# Solution key: Stark tuning of the N–O stretch on Pd(111)

**Problem.** Upright NO molecules form an infinite triangular layer on Pd(111). A static field of 2 V/nm is applied along the outward normal, which is the positive direction for fields and dipoles. $F_\text{app}$ is the uniform field far above the layer. Find the first-order shift of the N–O stretching wavenumber.

**Model.** One molecule vibrates classically with small amplitude while its neighbours keep their static dipoles. Its bond is an isolated Morse oscillator with extension $x$ and the reduced mass $m$ of N and O:

$$V=D(1-e^{-ax})^2,\qquad k=2Da^2,\qquad \mu(x)=\mu_0+\mu_1x+\tfrac12\mu_2x^2 .$$

These parameters describe the covered surface at zero applied field, so the field of the permanent dipoles is already contained in them. All field symbols below denote changes from that state.

| Assumed parameter | Value |
|---|---|
| $k$ | 1400 N/m |
| $a$ | 2.5 Å⁻¹ |
| $\mu_1/e$ | −0.4 |
| $\mu_2/e$ | −0.5 Å⁻¹ |
| polarizability volume $\alpha'=\alpha/4\pi\varepsilon_0$ | 3 Å³ |
| spacing $b$ of the molecules | 5.5 Å |

Here $\alpha$ is the static polarizability of an adsorbed molecule, with bond stretching and the action of its own image included. The metal is an ideal conductor, and the height of the point dipoles above its image plane is taken to zero relative to $b$. With atomic masses of 14.003 amu and 15.995 amu, the zero-field wavenumber is $\tilde\nu=\sqrt{k/m}/(2\pi c)=$ 1784 cm⁻¹.

## Attempt (wrong)

1. The energy of the bond in the field is $U=V(x)-F_\text{app}\,\mu(x)$.
2. Expansion of its curvature about the displaced minimum gives
$$\frac{\delta\omega}{\omega}=-\frac{F_\text{app}}{2k}(\mu_2+3a\mu_1).$$
3. The shift is therefore 7.15 cm⁻¹. **This answer is wrong.**

## Symptom

The answer contains neither $\alpha'$ nor $b$, although the applied field polarizes every neighbour. A neighbour with induced dipole $p$ at distance $r$ produces the normal field $-p/(4\pi\varepsilon_0r^3)$. Its image is a parallel dipole and, in the stated height limit, adds the same field. The field balance at a molecule is thus

$$F_\text{loc}=F_\text{app}-\sum_{\text{neighbours}}\frac{2\alpha F_\text{loc}}{4\pi\varepsilon_0r^3}.$$

Setting $F_\text{loc}=F_\text{app}$ leaves the two sides apart by 0.796 V/nm, as the lattice sum below shows.

## Faulty line

Line 1 is at fault. The bond couples to the field at its own site, so $F_\text{app}$ must be replaced by $F_\text{loc}$. The expansion in line 2 is sound once this replacement is made.

## Mended derivation

**Local field.** On the triangular lattice $r^2=b^2(m_1^2+m_1m_2+m_2^2)$, with integers $m_1,m_2$ not both zero. The required sum factorizes:

$$S=\sum_{(m_1,m_2)\ne(0,0)}\frac{1}{(m_1^2+m_1m_2+m_2^2)^{3/2}}=6\,\zeta(\tfrac32)\,L,$$

$$L=\sum_{n=0}^{\infty}\left[\frac1{(3n+1)^{3/2}}-\frac1{(3n+2)^{3/2}}\right]
=\frac{4}{\sqrt\pi}\int_0^\infty\frac{u^2\,du}{e^{u^2}+1+e^{-u^2}} .$$

This gives $S=$ 11.03. The field balance becomes $F_\text{loc}=F_\text{app}-\kappa F_\text{loc}$, so

$$F_\text{loc}=\frac{F_\text{app}}{1+\kappa},\qquad \kappa=\frac{2S\alpha'}{b^3}.$$

With $\kappa=$ 0.398, the local field is 1.43 V/nm.

**Displaced minimum.** The energy is now $U=V(x)-F_\text{loc}\,\mu(x)$. To first order in the field, $U'(x_0)=0$ reads $kx_0-F_\text{loc}\mu_1=0$, hence $x_0=F_\text{loc}\mu_1/k$.

**Curvature.** The Morse potential has $V'''(0)=-6Da^3=-3ak$. Therefore

$$U''(x_0)=k-3akx_0-F_\text{loc}\mu_2
=k-F_\text{loc}(\mu_2+3a\mu_1).$$

Since $\omega=\sqrt{U''/m}$, the relative shift is half the relative change of curvature:

$$\boxed{\frac{\delta\omega}{\omega}=-\frac{F_\text{loc}}{2k}(\mu_2+3a\mu_1)
=-\frac{F_\text{app}}{2k(1+\kappa)}(\mu_2+3a\mu_1)}$$

The tuning rate with respect to the applied field follows:

$$\frac{d\tilde\nu}{dF_\text{app}}=-\frac{\tilde\nu}{2k(1+\kappa)}(\mu_2+3a\mu_1).$$

**Check.** Half the difference between the relative shifts at $+F_\text{loc}$ and $-F_\text{loc}$, computed with the full Morse potential, is 0.002865. The boxed formula gives 0.002865.

## Size of the error

| Quantity | Wrong: $F_\text{app}$ | Mended: $F_\text{loc}$ |
|---|---|---|
| Field at the bond, V/nm | 2 | 1.43 |
| Shift, cm⁻¹ | 7.15 | 5.11 |
| Tuning rate, cm⁻¹ per V/nm | 3.57 | 2.56 |

Both shifts are upward. The attempt overstates the shift by 2.03 cm⁻¹. Relative to the mended value the excess is $(1+\kappa)-1=\kappa$, or 39.8 %. These numbers belong to the model with the assumed parameters.

How does the error of the attempt depend on the spacing of the molecules? The plot shows the mended shift against $b$ at $F_\text{app}=$ 2 V/nm, with $\alpha'=$ 3 Å³ and the bond parameters held fixed, and the attempt's shift as a horizontal line. The mended shift rises towards this line as the molecules move apart, and at twice the assumed spacing, 11 Å, the attempt's excess over the mended value is down to 4.97 %.

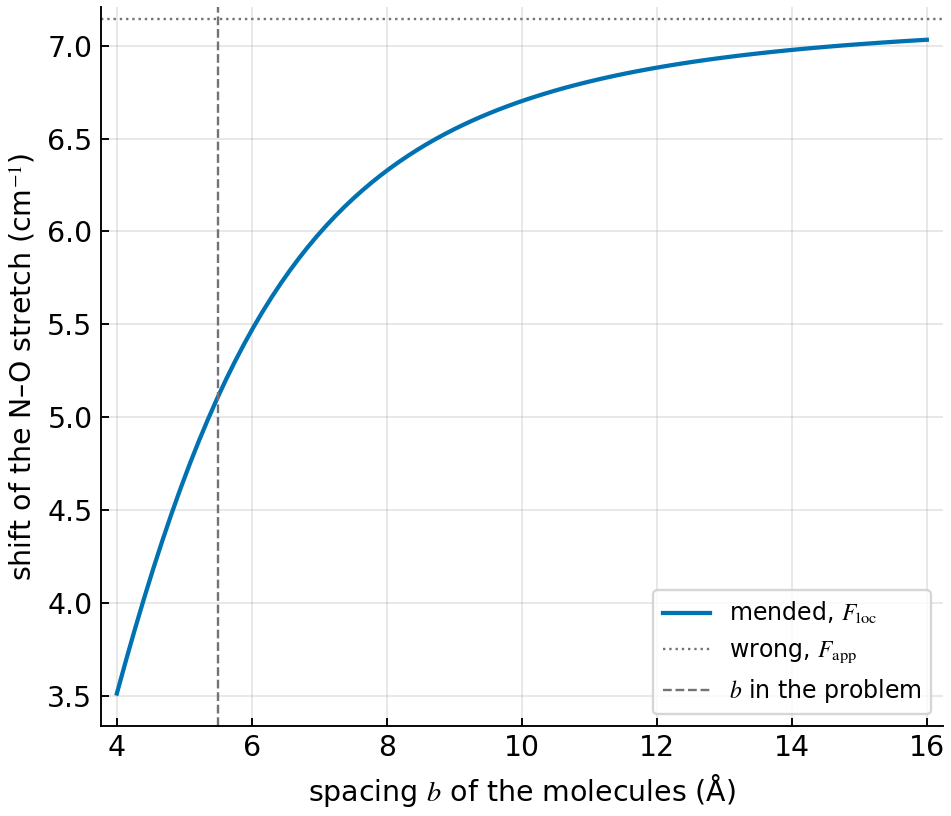

